Dear colleague,

The dose and the depth of a dopant profile driven into silicon from a thick glass give the diffusivity in the silicon and the surface concentration. They leave the segregation ratio and the diffusivity in the glass tied together in one combination, and a reading on the glass side separates the two. I shall derive this, apply it to a set of readings, and follow the errors of the readings through to each parameter.

Let the glass fill x < 0 and the silicon x > 0, both taken as infinitely thick. The interface is plane and stays put, so no silicon is consumed and no oxide grows. At t = 0 the glass holds a uniform dopant concentration C₀, counted per unit volume, and the silicon holds none. The temperature is constant during the anneal, and nothing moves afterwards. In each medium ∂C/∂t = D ∂²C/∂x², with a constant D = Dg in the glass and a constant D = Ds in the silicon. The two sides of the interface are in local equilibrium, C(0+, t) = k C(0−, t), so the constant k is the ratio of silicon to glass. The interface stores no dopant, so the flux −D ∂C/∂x is continuous across it. These premises set the range of validity of all that follows.

With erfc z defined as (2/√π) ∫ exp(−u²) du from z to ∞, try

C = Cs erfc[x/(2√(Ds t))] for x > 0,   (1)

C = C₀ − (C₀ − Cg) erfc[−x/(2√(Dg t))] for x < 0,   (2)

where Cs and Cg are constants, the concentrations on the silicon side and the glass side of the interface. Each expression satisfies its diffusion equation and its initial condition. Equating the two fluxes at x = 0 gives

Cs √(Ds/(πt)) = (C₀ − Cg) √(Dg/(πt)).   (3)

The time cancels, so constant interface values can meet this condition throughout the anneal. Inserting Cg = Cs/k, we find

Cs = k C₀/(1 + β), with β = k √(Ds/Dg),   (4)

f = Cg/C₀ = 1/(1 + β).   (5)

The dose Q, the number of dopant atoms in the silicon per unit area, is the time integral of the flux in (3):

Q = (2/√π) Cs √(Ds t).   (6)

To see that this solution is unique, let φ be the difference of two solutions, decaying far from the interface. Form k ∫ φ² dx over the glass plus ∫ φ² dx over the silicon. When its time derivative is integrated by parts, the interface terms cancel by the two interface conditions and the remaining terms cannot be positive. The sum starts at zero, so φ stays zero.

I call the supply silicon-limited when β ≪ 1, that is, when Dg ≫ k² Ds. For k no greater than 1, Dg ≫ Ds is sufficient. As β tends to zero, f tends to 1 and Cs tends to k C₀, and Dg drops out of the silicon profile.

Now to the readings. They are made for the exercise and rounded as data are, and they describe a model glass with an unnamed dopant. Three samples with C₀ = 2.0 × 10¹⁹ cm⁻³ are annealed at one temperature for different times. For each we have the dose and the depth x₁ at which the concentration has fallen to a marker level C₁ = 10¹⁶ cm⁻³.

Run 1: t = 900 s, Q = 1.67 × 10¹³ cm⁻², x₁ = 85 nm
Run 2: t = 3600 s, Q = 3.19 × 10¹³ cm⁻², x₁ = 175 nm
Run 3: t = 14400 s, Q = 6.57 × 10¹³ cm⁻², x₁ = 342 nm

In each run the concentration at depth 2x₁ is below a tenth of C₁. In run 3 the ratio of the concentration on the glass side of the interface to that deep in the glass is read as f = 0.95, with a standard error σf = 0.01.

Each dose has a relative standard error σQ = 3% and each depth σx = 2%. The marker level has a relative standard error σ₁ = 5%, common to the three runs, and C₀ has σ₀ = 2%. I take all these errors as independent and the times as free of error, and I propagate errors to first order. The unknowns are Ds, k and Dg.

Begin with the silicon. Put z = x₁/(2√(Ds t)), so that (1) reads C₁ = Cs erfc z and (6) reads Q = Cs x₁/(√π z). Eliminating Cs leaves one equation for z:

z erfc z = R, with R = C₁ x₁/(√π Q).   (7)

Once z is known,

Cs = C₁/erfc z and Ds = x₁²/(4z²t).   (8)

To count the roots of (7), introduce the logarithmic slope

p(z) = −d ln(erfc z)/d ln z = 2z exp(−z²)/(√π erfc z).   (9)

The substitution u = z(1 + v) in the definition of erfc gives 1/p = ∫ exp[−z²(2v + v²)] dv, taken from 0 to ∞. This integral falls steadily as z grows, so p rises steadily from 0 to ∞. The logarithmic slope of z erfc z is 1 − p. The function therefore climbs from zero to a single maximum and returns to zero. The maximum lies where p = 1, at z = 0.532, and has the value 0.240. Any positive R below this value gives two roots.

The three runs can be pooled before we solve. By (1) and (6), ln(x₁/√t) and ln(Q/√t) are each the same in all runs. With equal, independent errors, the least-squares estimate of each is its mean over the runs. This amounts to treating the geometric means t = 3600 s, Q = 3.27 × 10¹³ cm⁻² and x₁ = 172 nm as one run, with relative errors a = σQ/√3 in the dose and b = σx/√3 in the depth. The squared residuals of the six logarithms, each divided by its variance, add up to 2.4. The expected value for six readings and two fitted constants is 4, so the scatter is compatible with the √t laws.

The pooled run has R = 0.00297, with roots z = 0.00298 and z = 2.27. Both reproduce the dose and the depth at all three times equally well, because R is independent of t in the model. The reading at 2x₁ decides between them. The smaller root would put a concentration of 0.997 C₁ there, which contradicts it, while the larger root satisfies it. With the larger root, (8) gives

Cs = 7.66 × 10¹⁸ cm⁻³ and Ds = 3.97 × 10⁻¹⁵ cm²/s.

For the errors, write δ for a small change and take the logarithmic differential of (7):

(p − 1) δln z = δln Q − δln x₁ − δln C₁.

From (8), δln Cs = δln C₁ + p δln z and δln Ds = 2 δln x₁ − 2 δln z. Eliminating δln z gives

δln Cs = (p δln Q − p δln x₁ − δln C₁)/(p − 1),   (10)

δln Ds = 2(−δln Q + p δln x₁ + δln C₁)/(p − 1).   (11)

Both diverge at p = 1, where the two roots merge, so the marker should lie well down the tail of the profile. Our root has p = 11.2. An error in the marker level then enters Cs with a weight of magnitude 0.098, whereas the dose and the depth enter with weights of magnitude 1.10. In Ds the depth carries the largest weight, 2.20.

Since the errors of the readings are independent, (10) and (11) yield

var(ln Cs) = [p²(a² + b²) + σ₁²]/(p − 1)²,

var(ln Ds) = 4(a² + p²b² + σ₁²)/(p − 1)²,

cov(ln Cs, ln Ds) = −2(p a² + p²b² + σ₁²)/(p − 1)².

The standard errors are 2.3% for Cs and 2.7% for Ds, with a correlation coefficient of −0.68. You need this correlation when you compute a dose from the fitted values. By (6), the variance of ln Q is var(ln Cs) + var(ln Ds)/4 + cov(ln Cs, ln Ds), which reduces to a² and returns the error of the pooled dose, 1.7%. Dropping the covariance would give 2.7% instead.

We can also test the constancy of the surface concentration directly, by solving (7) and (8) for each run separately:

Run 1: z = 2.281, Cs = 7.94 × 10¹⁸ cm⁻³, Ds = 3.86 × 10⁻¹⁵ cm²/s
Run 2: z = 2.264, Cs = 7.31 × 10¹⁸ cm⁻³, Ds = 4.15 × 10⁻¹⁵ cm²/s
Run 3: z = 2.276, Cs = 7.75 × 10¹⁸ cm⁻³, Ds = 3.92 × 10⁻¹⁵ cm²/s

The marker error shifts the three values of ln Cs alike and cancels in their differences. By (10), the rest of the error of a single run is s = p √(σQ² + σx²)/(p − 1) = 4.0%. Suppose that Cs varied as tⁿ. The runs are equally spaced in ln t, so the least-squares n is the change of ln Cs from run 1 to run 3 divided by the change Δ of ln t, and its error is √2 s/Δ. The result is n = -0.009 ± 0.020, within one standard error of the zero that (4) requires.

Next come k and Dg. Equation (4) can be written

C₀/Cs = 1/k + √(Ds/Dg).   (12)

The silicon profile (1) depends on these two parameters through Cs alone. No further reading in the silicon, at any depth or time, can therefore separate them within this model. Since both terms on the right of (12) are positive, we do get two bounds: k > Cs/C₀ = 0.383 and Dg > Ds (Cs/C₀)² = 5.8 × 10⁻¹⁶ cm²/s. The silicon readings do not even establish that the supply is silicon-limited. The pair k = 1 and Dg = 1.5 × 10⁻¹⁵ cm²/s reproduces the same Cs, and it has β = 1.6.

The reading of f removes this freedom. Equation (5) gives β = (1 − f)/f, and the equilibrium condition gives

k = Cs/(f C₀).   (13)

Solving (3) for Dg and then using (6), we have

Dg = Ds (Cs/C₀)²/(1 − f)² = πQ²/[4t C₀² (1 − f)²].   (14)

The last form follows from the balance between what the glass has lost and what the silicon has gained, and it contains neither the depth nor the marker level. The pooled values give

k = 0.403, Dg = 2.3 × 10⁻¹³ cm²/s, β = 0.053, Dg/Ds = 59.

If f is lowered by two standard errors with the other readings fixed, β becomes 0.075, still below a tenth, and Dg/Ds becomes 30, still above ten. The glass reading thus places the couple in the silicon-limited regime.

The logarithmic differentials of (13) and (14) are

δln k = δln Cs − δln C₀ − δf/f,   (15)

δln Dg = 2 δln Q − 2 δln C₀ + 2 δf/(1 − f),   (16)

and the corresponding variances are

var(ln k) = var(ln Cs) + σ₀² + σf²/f²,

var(ln Dg) = 4[a² + σ₀² + σf²/(1 − f)²].

The standard error is 3.3% for k and 40% for Dg, and the reading of f supplies 98% of the latter variance. Because (14) is nonlinear in f, the interval for Dg is lopsided. Moving f by one standard error either way, with the rest fixed, gives Dg from 1.6 × 10⁻¹³ to 3.6 × 10⁻¹³ cm²/s.

How sharply does the glass reading fix Dg? The plot shows (14) as a function of f, with the pooled Q and t and with C₀ held fixed, and the vertical lines lie one standard error either side of the reading f = 0.95. The curve steepens as f approaches 1, so between these lines it rises further above the fitted Dg than it falls below it.

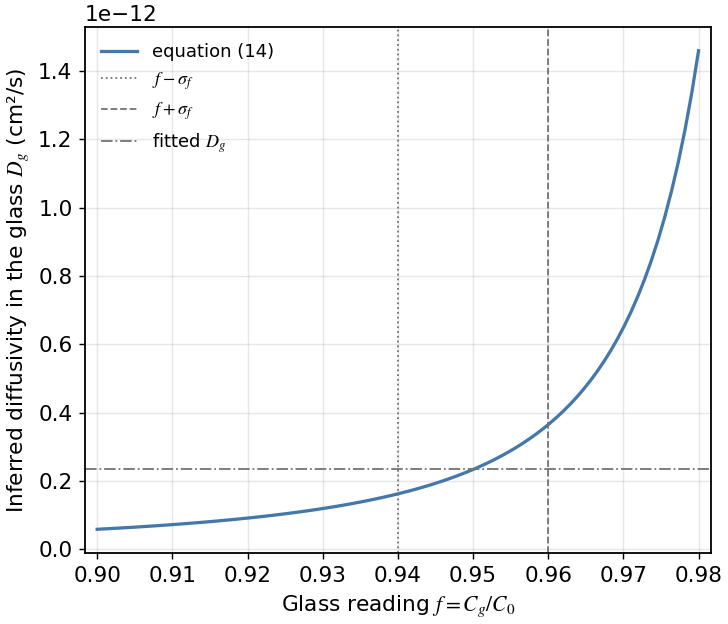

The contrast between the two errors comes from the regime itself. Differentiating (4) gives ∂ln Cs/∂ln k = f and ∂ln Cs/∂ln Dg = (1 − f)/2, the latter being 0.025 here. The small depletion 1 − f that makes the doping insensitive to Dg is the same quantity that divides the error of f in (16). To bring the error of Dg down to a target η = 10%, with the other errors unchanged, you would need σf = (1 − f) √(η²/4 − a² − σ₀²) = 0.0021.

If you skip the glass reading and use the limiting form k ≈ Cs/C₀, (13) shows that you obtain f k in place of k. That is low by 5%, more than the standard error of k, and repeated runs do not reduce this bias. A calibration factor shared by Q, C₁ and C₀ behaves differently. It leaves R and Cs/C₀ unchanged, so it rescales Cs and cancels from Ds, k and Dg.

The fit also makes a prediction that you can check in the glass. By (2), the depletion C₀ − C falls to half its interface value at a distance 2y√(Dg t) from the interface, where erfc y = 1/2, so that y = 0.477. For run 3 this distance is 553 nm, with half the relative error of Dg, or 20%.

Finally, I made the readings from the assumed model parameters Ds = 4 × 10⁻¹⁵ cm²/s, Dg = 2.5 × 10⁻¹³ cm²/s and k = 0.4. I evaluated (1), (5) and (6), displaced each dose and depth by less than its standard error, and rounded. The inferred values, Ds = 3.97 × 10⁻¹⁵ cm²/s, Dg = 2.3 × 10⁻¹³ cm²/s and k = 0.403, each lie within one standard error of the value assumed.

With best wishes,
your colleague in theory